COHERENT PROJECTION IMAGING: FREQUENCY DOUBLING BY DEFOCUS IN A THREE-BEAM GRATING IMAGE

PROBLEM

A projection lens images a grating of equal lines and spaces into air with i-line light.

Data
• vacuum wavelength λ = 365 nm
• numerical aperture on the image side NA = 0.60
• grating pitch p = 900 nm, measured at image scale
• refractive index of the image space n = 1 (air)
• allowed imbalance between neighbouring intensity peaks r = 0.1, as a fraction of their mean

Model
• The mask is thin and binary: amplitude transmission 1 in the spaces, 0 in the lines. Each space has width p/2.
• Illumination is one plane wave along the optical axis, so the image is fully coherent.
• The lens has no aberrations. It passes every order inside the pupil with amplitude factor 1 and blocks every order outside.
• The electric field points along the grating lines. All orders then share one field direction, and their amplitudes add as scalars.
• The image space is homogeneous and lossless, with no reflecting surface.

Find
(a) the diffraction orders that form the image;
(b) the intensity I(x, z) at lateral position x and defocus z;
(c) the smallest defocus z_d > 0 at which the period p disappears and p/2 remains;
(d) the peak intensity, the minimum intensity and the contrast in that plane;
(e) the focus error about z_d that keeps the peak imbalance within r, and whether the small-angle formula for z_d meets this limit.

Conventions
• x = 0 is the centre of the image of a space. The images of the mask edges nearest to it lie at x = ±p/4.
• z = 0 is best focus, where all orders have their mask phases. z grows along the direction of travel.
• The time factor is exp(−iωt), so a wave travelling towards +z carries exp(+ik_z z).
• I = |E|², in units of the intensity behind a fully clear mask.
• Contrast V = (I_max − I_min)/(I_max + I_min).

SOLUTION

(a) Orders in the pupil

Order m has the lateral wave number 2πm/p. The lens passes it if

|m| λ/p ≤ NA.

Define s = λ/p. Then

s = 365 nm / 900 nm = 0.4056.

• m = 0: direction on the axis, passes.
• m = ±1: s = 0.406 < 0.60, passes.
• m = ±2: 2s = 0.811 > 0.60, blocked. Higher orders lie further out and are blocked too.

Three beams form the image: 0, +1 and −1. In air the first orders travel at

θ₁ = arcsin(s/n) = 23.9°

to the axis.

The same two inequalities, solved for the pitch, give the range in which the pupil passes these three orders and no others:

λ/NA ≤ p < 2λ/NA,
608 nm ≤ p < 1217 nm.

(b) Intensity through focus

Step 1: amplitudes.
The Fourier coefficients of the mask, with u = x/p, are integrals over the clear space:

a₀ = ∫ du from −1/4 to 1/4 = 1/2,
a₁ = a₋₁ = ∫ cos(2πu) du from −1/4 to 1/4 = 1/π.

Both are real and positive.

Step 2: axial wave numbers.
In a medium of index n the wave number is 2πn/λ. Its lateral part for order ±1 is 2π/p. The axial part follows from Pythagoras:

order 0: k_z0 = 2πn/λ,
orders ±1: k_z1 = (2π/λ) q, with q = √(n² − s²).

Here

q = 0.91407.

Step 3: field.
Orders +1 and −1 have equal amplitude and equal k_z1. They combine into a cosine:

E(x, z) = a₀ exp(ik_z0 z) + 2a₁ cos(2πx/p) exp(ik_z1 z).

Take out the phase of order 0:

E = exp(ik_z0 z) [a₀ + 2a₁ cos(2πx/p) exp(−iφ)],

φ = (k_z0 − k_z1) z = (2πz/λ) [n − √(n² − λ²/p²)].

Step 4: intensity.
The common phase factor has modulus 1 and drops out:

I = a₀² + 4a₀a₁ cos φ cos(2πx/p) + 4a₁² cos²(2πx/p).

With 2cos²α = 1 + cos 2α this becomes

I(x, z) = a₀² + 2a₁² + 4a₀a₁ cos φ cos(2πx/p) + 2a₁² cos(4πx/p).

Reading the terms:
• Constant term: the sum of the powers of the three beams. No dependence on z.
• Period p: interference of order 0 with orders ±1. Defocus multiplies it by cos φ.
• Period p/2: interference of order +1 with order −1. These two have the same k_z, so their relative phase does not change with z, and neither does this term.

At the mask edges, x = ±p/4, the cosine of 2πx/p is zero. There I = a₀² = 1/4 at every focus.

(c) Doubling plane

The period-p term vanishes when cos φ = 0, since a₀ and a₁ are not zero. φ starts at 0 and grows in proportion to z. The first zero for z > 0 is therefore at φ = π/2:

(2πz_d/λ)(n − q) = π/2,

z_d = λ / {4[n − √(n² − λ²/p²)]}.

Numbers:

n − q = 1 − 0.91407 = 0.08593,

z_d = 365 nm / (4 × 0.08593) = 1062 nm.

RESULT: z_d = 1062 nm.

Since cos φ is even in z, the plane at −z_d shows the same intensity. With z_d known, the phase takes the short form

φ = πz/(2z_d).

Why the frequency doubles: at z_d the bracket in the field is

a₀ − 2ia₁ cos(2πx/p).

The background and the grating part are a quarter cycle apart, so their intensities add without a cross term:

I(x, z_d) = a₀² + 4a₁² cos²(2πx/p).

The square removes the sign of the cosine. A shift by p/2 changes that sign and nothing else, so the intensity repeats every

p/2 = 450 nm.

(d) Image in the doubling plane

Maxima: cos² = 1, at x = 0, ±p/2, ±p, …

I_max = a₀² + 4a₁² = 1/4 + 4/π² = 0.655.

Minima: cos² = 0, at x = ±p/4, ±3p/4, …

I_min = a₀² = 1/4.

One set of peaks lies at the centres of the spaces, the other at the centres of the lines. The minima lie at the mask edges.

Contrast:

V = 4a₁²/(2a₀² + 4a₁²) = 2a₁²/(a₀² + 2a₁²) = 0.448.

Comparison with best focus: at z = 0 the field is the real function a₀ + 2a₁ cos(2πx/p). It passes through zero where cos(2πx/p) = −a₀/(2a₁) = −π/4. Hence I_min = 0 and V = 1 there. The doubled image has lower contrast because order 0 adds a uniform background a₀² that interferes with nothing in the intensity.

Where the best-focus image has one bright peak per period p, the image at z_d has two equal, lower ones. Both intensities are plotted against x for p = 900 nm. The curves meet at the mask edges, where I = 1/4, and only the best-focus curve falls to zero.

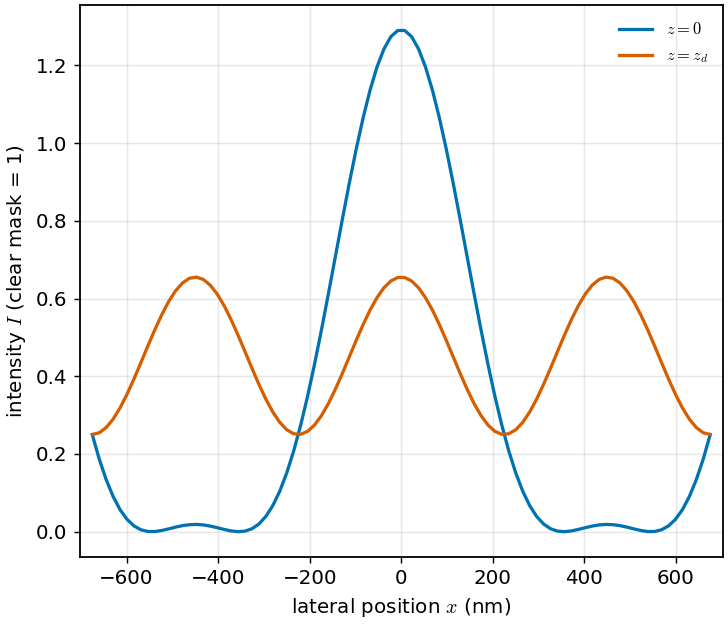

Intensity at three positions, from the formula in (b):

z | φ | I(x = 0) | I(x = p/4) | I(x = p/2)
0 | 0 | 1.29 | 1/4 | 0.0187
z_d/2 | π/4 | 1.11 | 1/4 | 0.205
z_d | π/2 | 0.655 | 1/4 | 0.655
2z_d | π | 0.0187 | 1/4 | 1.29

In the last row cos φ = −1. The period-p term has its full size again but the opposite sign. This is the best-focus image shifted by p/2: bright where the mask has lines. The doubling plane lies midway between the direct image and the shifted one.

(e) Focus tolerance

Step 1: peak difference.
Subtract the intensities at the two kinds of peak:

I(0, z) − I(p/2, z) = 8a₀a₁ cos φ.

Their mean does not depend on focus:

Ī = a₀² + 4a₁² = 0.655.

Step 2: focus error.
Put z = z_d − δ. Then φ = π/2 − πδ/(2z_d), and cos φ = sin[πδ/(2z_d)]. The relative imbalance is

Δ = [I(0) − I(p/2)]/Ī = (8a₀a₁/Ī) sin[πδ/(2z_d)].

Sign: for δ > 0 the plane lies on the best-focus side of z_d, and the peaks at the space centres are the brighter ones. For δ < 0 the peaks at the line centres are brighter.

Step 3: limit.
Set |Δ| = r and solve for the smallest |δ|:

δ_max = (2z_d/π) arcsin[rĪ/(8a₀a₁)].

With 8a₀a₁ = 4/π = 1.273:

δ_max = (2 × 1062 nm/π) × arcsin(0.1 × 0.655 / 1.273)
= 34.8 nm.

RESULT: the plane must lie within ±34.8 nm of z_d.

Step 4: small-angle formula.
Multiply numerator and denominator of z_d by n + q, and use n² − q² = λ²/p²:

z_d = p²(n + q)/(4λ).

For small s, q tends to n, and the formula becomes

z_p = np²/(2λ) = 1 × (900 nm)² / (2 × 365 nm) = 1110 nm.

Because q < n, z_p is larger than z_d. The excess is

z_p − z_d = 47.7 nm > δ_max = 34.8 nm.

At z_p the line-centre peaks exceed the space-centre peaks by the fraction

|Δ| = 0.137

of the mean peak, above the allowed 0.1. The small-angle formula fails the requirement.

ANSWERS

(a) Orders 0, +1 and −1.
(b) I = a₀² + 2a₁² + 4a₀a₁ cos φ cos(2πx/p) + 2a₁² cos(4πx/p), with a₀ = 1/2, a₁ = 1/π and φ = (2πz/λ)[n − √(n² − λ²/p²)].
(c) z_d = λ/{4[n − √(n² − λ²/p²)]} = 1062 nm; the remaining period is 450 nm.
(d) I_max = 0.655, I_min = 1/4, V = 0.448.
(e) Focus error at most ±34.8 nm; the small-angle value misses z_d by 47.7 nm and does not qualify.